# Cartesian multipole expansion of the electrostatic energy of two molecules

## 1. Premises and conventions

I want the electrostatic energy of two molecules as a series whose terms each have three factors: a moment of the first molecule, a moment of the second, and a tensor that depends on the vector between them. I start from three premises.

1. Molecule A is a set of charges $q_i$ at positions $\mathbf A+\mathbf a_i$, and molecule B is a set of charges $q_j$ at $\mathbf B+\mathbf b_j$. The points $\mathbf A$ and $\mathbf B$ are origins chosen in the two molecules. The charges are held fixed, so neither molecule polarises the other. For a continuous distribution the sums become integrals over the charge density.
2. The charges interact in vacuum by Coulomb's law, written in SI units. The energy $U$ is the sum over pairs with one charge in each molecule.
3. The charges lie within spheres about the origins, $|\mathbf a_i|\le r_A$ and $|\mathbf b_j|\le r_B$, and the distance between the origins exceeds $r_A+r_B$.

The vector between the origins points from A to B:

$$\mathbf R=\mathbf B-\mathbf A,\qquad R=|\mathbf R|,\qquad \mathbf u=\mathbf R/R .$$

Greek indices run over $x,y,z$ in one frame shared by both molecules, and a repeated Greek index is summed. The operator $\nabla_\alpha$ means $\partial/\partial R_\alpha$. I define the interaction tensors

$$T=\frac{1}{4\pi\varepsilon_0R},\qquad T_{\alpha_1\dots\alpha_n}=\nabla_{\alpha_1}\cdots\nabla_{\alpha_n}T , \tag{1}$$

and call $n$ the rank. The double factorial is $(2l-1)!!=1\cdot3\cdots(2l-1)$, with $(-1)!!=1$.

The vector from charge $i$ to charge $j$ is $\mathbf R+\mathbf b_j-\mathbf a_i$, so premise 2 reads

$$U=\frac{1}{4\pi\varepsilon_0}\sum_{i\in A}\sum_{j\in B}\frac{q_iq_j}{|\mathbf R+\mathbf b_j-\mathbf a_i|}. \tag{2}$$

## 2. The Taylor series and its convergence

I take one pair of charges and put $\mathbf s=\mathbf b_j-\mathbf a_i$, with length $s$ and angle $\gamma$ to $\mathbf R$. By premise 3 and the triangle inequality,

$$\frac sR\le\rho\equiv\frac{r_A+r_B}{R}<1 .$$

I introduce a real parameter $t$ and use the generating function of the Legendre polynomials $P_n$:

$$\frac1{|\mathbf R+t\mathbf s|}=\frac{1}{\sqrt{R^2+2tRs\cos\gamma+t^2s^2}}=\sum_{n=0}^\infty t^n\,\frac{(-1)^ns^nP_n(\cos\gamma)}{R^{n+1}} .$$

Since $|P_n(\cos\gamma)|\le1$, this series converges absolutely for $|t|s<R$, and that range includes $t=1$. By the chain rule, the $n$th derivative of the left side with respect to $t$, taken at $t=0$, is $(\mathbf s\cdot\nabla)^n(1/R)$. The coefficients of a power series are unique, so

$$\frac1{n!}(\mathbf s\cdot\nabla)^n\frac1R=\frac{(-1)^ns^nP_n(\cos\gamma)}{R^{n+1}} . \tag{3}$$

Both sides of (3) are homogeneous of degree $n$ in $\mathbf s$, so the identity holds for a vector $\mathbf s$ of any length. Setting $t=1$ in the series and summing over the pairs, I get

$$U=\sum_{n=0}^\infty U_n,\qquad U_n=\frac1{n!}\sum_{i,j}q_iq_j\,\big[(\mathbf b_j-\mathbf a_i)\cdot\nabla\big]^n\,T . \tag{4}$$

Equation (3) also bounds each term. With $S_A=\sum_i|q_i|$ and $S_B=\sum_j|q_j|$, it gives $|U_n|\le S_AS_B\,\rho^n/(4\pi\varepsilon_0R)$. The terms beyond rank $N$ are therefore bounded by a geometric series:

$$\Big|U-\sum_{n=0}^NU_n\Big|\le\frac{S_AS_B}{4\pi\varepsilon_0R}\,\frac{\rho^{N+1}}{1-\rho}. \tag{5}$$

The right side tends to zero as $N$ grows, whatever the orientations of the molecules.

## 3. Separating the two molecules

The operators $\mathbf a_i\cdot\nabla$ and $\mathbf b_j\cdot\nabla$ commute, because $\mathbf a_i$ and $\mathbf b_j$ do not depend on $\mathbf R$. I can therefore use the binomial theorem:

$$\frac1{n!}\big[(\mathbf b_j-\mathbf a_i)\cdot\nabla\big]^n=\sum_{l_A+l_B=n}\frac{(-1)^{l_A}}{l_A!\,l_B!}\,(\mathbf a_i\cdot\nabla)^{l_A}(\mathbf b_j\cdot\nabla)^{l_B}.$$

The sign $(-1)^{l_A}$ belongs to A because $\mathbf a_i$ enters the separation of the two charges with a minus sign. In each term the sums over $i$ and $j$ now factorise. I define the primitive moments

$$Q^A_{\alpha_1\dots\alpha_l}=\sum_iq_i\,a_{i\alpha_1}\cdots a_{i\alpha_l},$$

and likewise for B with $\mathbf b_j$. Then $U_n$ is the sum over $l_A+l_B=n$ of

$$U_{l_Al_B}=\frac{(-1)^{l_A}}{l_A!\,l_B!}\;Q^A_{\alpha_1\dots\alpha_{l_A}}\;T_{\alpha_1\dots\alpha_{l_A}\beta_1\dots\beta_{l_B}}\;Q^B_{\beta_1\dots\beta_{l_B}} . \tag{6}$$

## 4. The interaction tensors

From $\nabla_\alpha R=R_\alpha/R$ and $\nabla_\alpha R_\beta=\delta_{\alpha\beta}$, three successive differentiations give

$$4\pi\varepsilon_0\,T_\alpha=-\frac{R_\alpha}{R^3},$$

$$4\pi\varepsilon_0\,T_{\alpha\beta}=\frac{3R_\alpha R_\beta-R^2\delta_{\alpha\beta}}{R^5},$$

$$4\pi\varepsilon_0\,T_{\alpha\beta\gamma}=-\frac{15R_\alpha R_\beta R_\gamma-3R^2(R_\alpha\delta_{\beta\gamma}+R_\beta\delta_{\alpha\gamma}+R_\gamma\delta_{\alpha\beta})}{R^7}. \tag{7}$$

I need four properties at general rank.

**Symmetry.** The function $1/R$ is smooth for $R>0$, so its partial derivatives commute. Each tensor is unchanged by a permutation of its indices.

**Zero trace.** Contracting two indices produces the Laplacian, which I can move through the other derivatives until it acts on $1/R$. Since $\nabla^2(1/R)=0$ for $R>0$, the contraction of any two indices gives zero.

**Scaling and parity.** The function $1/R$ is even and homogeneous of degree $-1$. Each derivative lowers the degree by one and reverses the parity. At fixed direction $\mathbf u$ the tensor of rank $n$ is thus proportional to $R^{-(n+1)}$, and it is multiplied by $(-1)^n$ when $\mathbf R\to-\mathbf R$.

**Structure.** I claim that

$$\nabla_{\alpha_1}\cdots\nabla_{\alpha_n}\frac1R=(-1)^n(2n-1)!!\,\frac{R_{\alpha_1}\cdots R_{\alpha_n}}{R^{2n+1}}+\text{terms with Kronecker deltas}, \tag{8}$$

where a term with $k$ deltas carries $n-2k$ components of $\mathbf R$ and the factor $R^{-(2n-2k+1)}$.

The proof is by induction, and (7) supplies the first cases. A further derivative $\nabla_\beta$ acts either on the power of $R$ or on one of the components. Acting on the power, it adds a component $R_\beta$, lowers the exponent by two and keeps $k$. Acting on a component, it replaces that component by a delta and raises $k$ by one. Both outcomes have the stated form at rank $n+1$. A term free of deltas must come from differentiating the power in the first term of (8). That step supplies the factor $-(2n+1)$, which turns $(-1)^n(2n-1)!!$ into $(-1)^{n+1}(2n+1)!!$ and completes the induction.

## 5. Traceless moments

I define the traceless moment of rank $l$ by applying the same derivatives to the position of a charge within its molecule:

$$\xi^A_{\alpha_1\dots\alpha_l}=\frac{(-1)^l}{l!}\sum_iq_i\left[a^{2l+1}\frac{\partial}{\partial a_{\alpha_1}}\cdots\frac{\partial}{\partial a_{\alpha_l}}\frac1a\right]_{\mathbf a=\mathbf a_i}. \tag{9}$$

By (8), a term of the bracket with $k$ deltas contains $l-2k$ components of $\mathbf a$ and the factor $a^{2k}$. The bracket is therefore a polynomial of degree $l$, and I use this polynomial for a charge at $\mathbf a=0$ as well. The arguments of section 4 show that $\xi$ is symmetric and traceless.

For $l=0,1,2,3$ I read the polynomials from (7). They give the charge, dipole, quadrupole and octupole:

$$q^A=\sum_iq_i,\qquad \mu^A_\alpha=\sum_iq_i\,a_{i\alpha},$$

$$\Theta^A_{\alpha\beta}=\frac12\sum_iq_i\,\big(3a_{i\alpha}a_{i\beta}-a_i^2\delta_{\alpha\beta}\big),$$

$$\Omega^A_{\alpha\beta\gamma}=\frac12\sum_iq_i\,\big[5a_{i\alpha}a_{i\beta}a_{i\gamma}-a_i^2(a_{i\alpha}\delta_{\beta\gamma}+a_{i\beta}\delta_{\alpha\gamma}+a_{i\gamma}\delta_{\alpha\beta})\big]. \tag{10}$$

The moments of B are defined in the same way about $\mathbf B$.

To see the normalisation, I contract every index of (9) with the unit vector $\mathbf u$. Equation (3), with $\mathbf a$ in place of $\mathbf R$ and $\mathbf u$ in place of $\mathbf s$, gives

$$\xi^A_{\alpha_1\dots\alpha_l}u_{\alpha_1}\cdots u_{\alpha_l}=\sum_iq_i\,a_i^l\,P_l(\cos\theta_i), \tag{11}$$

where $\theta_i$ is the angle between $\mathbf a_i$ and $\mathbf u$.

Next I insert (8) into (9). The two factors $(-1)^l$ cancel, leaving

$$\xi^A_{\alpha_1\dots\alpha_l}=\frac{(2l-1)!!}{l!}\,Q^A_{\alpha_1\dots\alpha_l}+\text{terms with Kronecker deltas}.$$

When all $l$ indices are contracted with an interaction tensor, each delta takes a trace of that tensor and gives zero. Hence

$$\frac1{l!}\,Q^A_{\alpha_1\dots\alpha_l}\,T_{\alpha_1\dots\alpha_l\beta_1\dots\beta_m}=\frac1{(2l-1)!!}\,\xi^A_{\alpha_1\dots\alpha_l}\,T_{\alpha_1\dots\alpha_l\beta_1\dots\beta_m}. \tag{12}$$

The tensor that remains after this contraction is still traceless in the indices $\beta$, so the same replacement can then be made for B.

## 6. The expansion

Applying (12) to both molecules in (6), I obtain the result:

$$\boxed{\begin{aligned}U&=\sum_{n=0}^\infty\;\sum_{l_A+l_B=n}U_{l_Al_B},\\ U_{l_Al_B}&=\frac{(-1)^{l_A}}{(2l_A-1)!!\,(2l_B-1)!!}\;\xi^A_{\alpha_1\dots\alpha_{l_A}}\,T_{\alpha_1\dots\alpha_{l_A}\beta_1\dots\beta_{l_B}}\,\xi^B_{\beta_1\dots\beta_{l_B}}\end{aligned}} \tag{13}$$

It holds under premises 1 to 3, with the terms summed in order of increasing $n$, and (5) bounds the error of truncation. The moments do not depend on $R$. At fixed orientations and fixed $\mathbf u$, the scaling of the interaction tensor then gives

$$U_{l_Al_B}\propto R^{-(l_A+l_B+1)} .$$

The double factorials for $l=0,1,2,3$ are $1,1,3,15$, so the terms through rank 3 are

$$\begin{aligned}U={}&T\,q^Aq^B+T_\alpha\big(q^A\mu^B_\alpha-\mu^A_\alpha q^B\big)\\&+T_{\alpha\beta}\Big(\tfrac13q^A\Theta^B_{\alpha\beta}-\mu^A_\alpha\mu^B_\beta+\tfrac13\Theta^A_{\alpha\beta}q^B\Big)\\&+T_{\alpha\beta\gamma}\Big(\tfrac1{15}q^A\Omega^B_{\alpha\beta\gamma}-\tfrac13\mu^A_\alpha\Theta^B_{\beta\gamma}+\tfrac13\Theta^A_{\alpha\beta}\mu^B_\gamma-\tfrac1{15}\Omega^A_{\alpha\beta\gamma}q^B\Big)+\cdots\end{aligned} \tag{14}$$

The energy does not depend on which molecule I call A. Exchanging the labels replaces the prefactor $(-1)^{l_A}$ by $(-1)^{l_B}$. It also reverses $\mathbf R$, which multiplies the tensor by $(-1)^{l_A+l_B}$. The product of these two signs is again $(-1)^{l_A}$.

If B is a single charge at its origin, its moments with $l_B\ge1$ vanish and $U_l=U_{l0}$. The delta terms of (8) now drop out against the traceless $\xi^A$. The first term of (8) cancels both the sign and the double factorial in (13), and (11) gives

$$U_l=\frac{q^B}{4\pi\varepsilon_0R^{l+1}}\sum_iq_i\,a_i^l\,P_l(\cos\theta_i). \tag{15}$$

## 7. Illustration: NH₄⁺ with Cl⁻

### The model and its moments

I assume a point-charge model for both ions, with $e$ the elementary charge. The chloride ion is molecule B, a charge $q^B=-e$ at its origin. The ammonium ion is molecule A, with its origin at the nitrogen. Four charges $q_H>0$ sit at the corners of a regular tetrahedron, at distance $d$ from the origin. The nitrogen carries $q_N=e-4q_H$, so that $q^A=e$. Premise 3 becomes $R>d$, and $\rho=d/R$.

I place the hydrogens at $\mathbf a_k=d\,\boldsymbol\sigma_k/\sqrt3$, with

$$\boldsymbol\sigma_k=(1,1,1),\quad(1,-1,-1),\quad(-1,1,-1),\quad(-1,-1,1).$$

Each of these vectors has $\sigma_x^2=\sigma_y^2=\sigma_z^2=1$ and $\sigma_x\sigma_y\sigma_z=1$. A product of powers of the three components therefore equals 1 if the three exponents are all even or all odd. Otherwise it reduces to a single component, and each component sums to zero over the four corners. This gives me a sum rule: a monomial sums to 4 if its exponents are all even or all odd, and to zero otherwise.

The nitrogen sits at the origin and contributes nothing for $l\ge1$. The sum rule then settles the next three moments.

- At rank 1 every sum vanishes, so $\boldsymbol\mu^A=0$.
- At rank 2, $Q^A_{\alpha\beta}=\tfrac43q_Hd^2\delta_{\alpha\beta}$. Inserting this into (10) gives $\Theta^A_{\alpha\beta}=0$.
- At rank 3 the surviving monomial is $\sigma_x\sigma_y\sigma_z$, with $Q^A_{xyz}=4q_Hd^3/(3\sqrt3)$. All traces of this tensor vanish, so (10) reduces to $\Omega^A_{\alpha\beta\gamma}=\tfrac52Q^A_{\alpha\beta\gamma}$.

The octupole thus has six equal nonzero components, one for each ordering of $x,y,z$:

$$\Omega\equiv\Omega^A_{xyz}=\frac{10}{3\sqrt3}\,q_Hd^3 . \tag{16}$$

### The charge–octupole energy

In (14) the terms of rank 1 and 2 vanish. The term of rank 0 is $U_0=-e^2/(4\pi\varepsilon_0R)$. For rank 3 I write $p=u_xu_yu_z$, so that (7) gives $T_{xyz}=-15p/(4\pi\varepsilon_0R^4)$. Then

$$U_3=-\frac1{15}\,(-e)\cdot6\,\Omega\,T_{xyz}=-\frac{6e\,\Omega\,p}{4\pi\varepsilon_0R^4}. \tag{17}$$

The inequality of the arithmetic and geometric means, applied to $u_x^2,u_y^2,u_z^2$, gives $|p|\le1/(3\sqrt3)$, with equality when the three squares are equal. At fixed $R$, the energy $U_3$ is therefore lowest when the anion lies along an N–H bond, at a vertex of the tetrahedron. It is highest in the opposite direction, over the centre of a face. Along a coordinate axis, which bisects an edge, it is zero. The difference between face and vertex is

$$\Delta_3=\frac{40}{9}\,\frac{e\,q_Hd^3}{4\pi\varepsilon_0R^4}. \tag{18}$$

### The terms beyond the octupole

I use (15) for the next two ranks. Let $c_k=\boldsymbol\sigma_k\cdot\mathbf u/\sqrt3$ be the cosine of the angle between bond $k$ and $\mathbf R$, and let $w=u_x^4+u_y^4+u_z^4$. The multinomial theorem, the sum rule and $|\mathbf u|=1$ give $\sum_kc_k=0$ and

$$\sum_kc_k^2=\frac43,\quad\sum_kc_k^3=\frac{8p}{\sqrt3},\quad\sum_kc_k^4=\frac49(3-2w),\quad\sum_kc_k^5=\frac{80p}{9\sqrt3}.$$

With $P_3=(5c^3-3c)/2$, I find $\sum_kP_3(c_k)=20p/\sqrt3$, so (15) reproduces (17). With $P_4=(35c^4-30c^2+3)/8$ and $P_5=(63c^5-70c^3+15c)/8$, I find

$$U_4=-\frac{e\,q_Hd^4}{4\pi\varepsilon_0R^5}\cdot\frac79\,(3-5w),\qquad U_5=0 . \tag{19}$$

The remainder $\delta U=U-U_0-U_3-U_4$ thus starts at rank 6. Using $|P_l|\le1$ for each of the four hydrogens in (15) and summing the geometric series,

$$|\delta U|\le\frac{4e\,q_H}{4\pi\varepsilon_0R}\,\frac{\rho^6}{1-\rho}. \tag{20}$$

I compare the series with the unexpanded Coulomb sum (2), which for this model is

$$U=-\frac{e}{4\pi\varepsilon_0}\left[\frac{q_N}{R}+\sum_{k=1}^4\frac{q_H}{\sqrt{R^2+d^2-2Rd\,c_k}}\right]. \tag{21}$$

### Numbers

I assume $d$ = 1.0 Å and $q_H/e$ = 0.4, so that $q_N/e$ = -0.6. The energies below rest on these assumed parameters and belong to the model. I evaluate them at $R$ = 3.2 Å, where $\rho$ = 0.3125. Equation (16) gives $\Omega$ = 0.770 $e$ Å³.

| Quantity | Vertex | Edge | Face |
|---|---|---|---|
| $\mathbf u$ | $(1,1,1)/\sqrt3$ | $(0,0,1)$ | $-(1,1,1)/\sqrt3$ |
| $p$ | $1/(3\sqrt3)$ | 0 | $-1/(3\sqrt3)$ |
| $w$ | 1/3 | 1 | 1/3 |
| $U_0$ (eV) | -4.4999 | -4.4999 | -4.4999 |
| $U_3$ (eV) | -0.1221 | 0 | 0.1221 |
| $U_4$ (eV) | -0.0178 | 0.0267 | -0.0178 |
| $U_0+U_3+U_4$ (eV) | -4.6398 | -4.4732 | -4.3956 |
| $U$ from (21) (eV) | -4.6433 | -4.4748 | -4.3975 |
| $\delta U$ (meV) | -3.5 | -1.6 | -1.9 |

All three remainders lie within the bound (20), which is 9.8 meV. At the vertex the octupole term is 2.7 % of the charge–charge term. It is the lowest term that depends on direction, and it puts the three energies in the same order as the Coulomb sum does: vertex lowest, then edge, then face.

The comparison of the terms (17) and (19) with the Coulomb sum (21) extends to the directions between these three. I plot $U-U_0$ at $R$ = 3.2 Å, with the same $d$ and $q_H$, along the path $\mathbf u=(\sin\vartheta/\sqrt2,\ \sin\vartheta/\sqrt2,\ \cos\vartheta)$, which runs from an edge over a vertex and a face to the opposite edge. The octupole term alone gives the minimum at the vertex and the maximum at the face; adding $U_4$ lowers both, raises the edges and brings the series close to the Coulomb sum along the whole path.

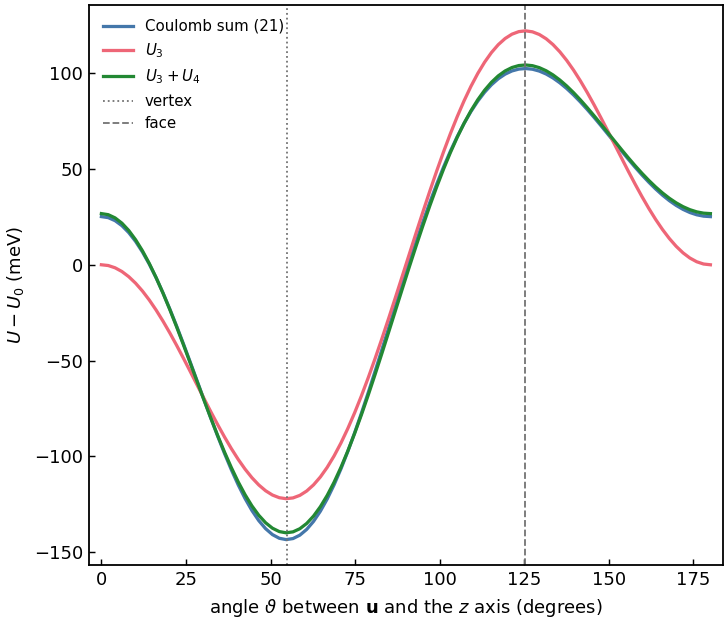

The face and vertex directions are related by $\mathbf u\to-\mathbf u$, so the even ranks cancel in the difference of their energies. Since $U_1$ and $U_5$ vanish, the first correction to (18) has rank 7. The octupole term gives $\Delta_3$ = 244.1 meV, and the Coulomb sum gives 245.8 meV. In this model the octupole of the cation accounts for the energy difference between face and vertex to within 0.69 %.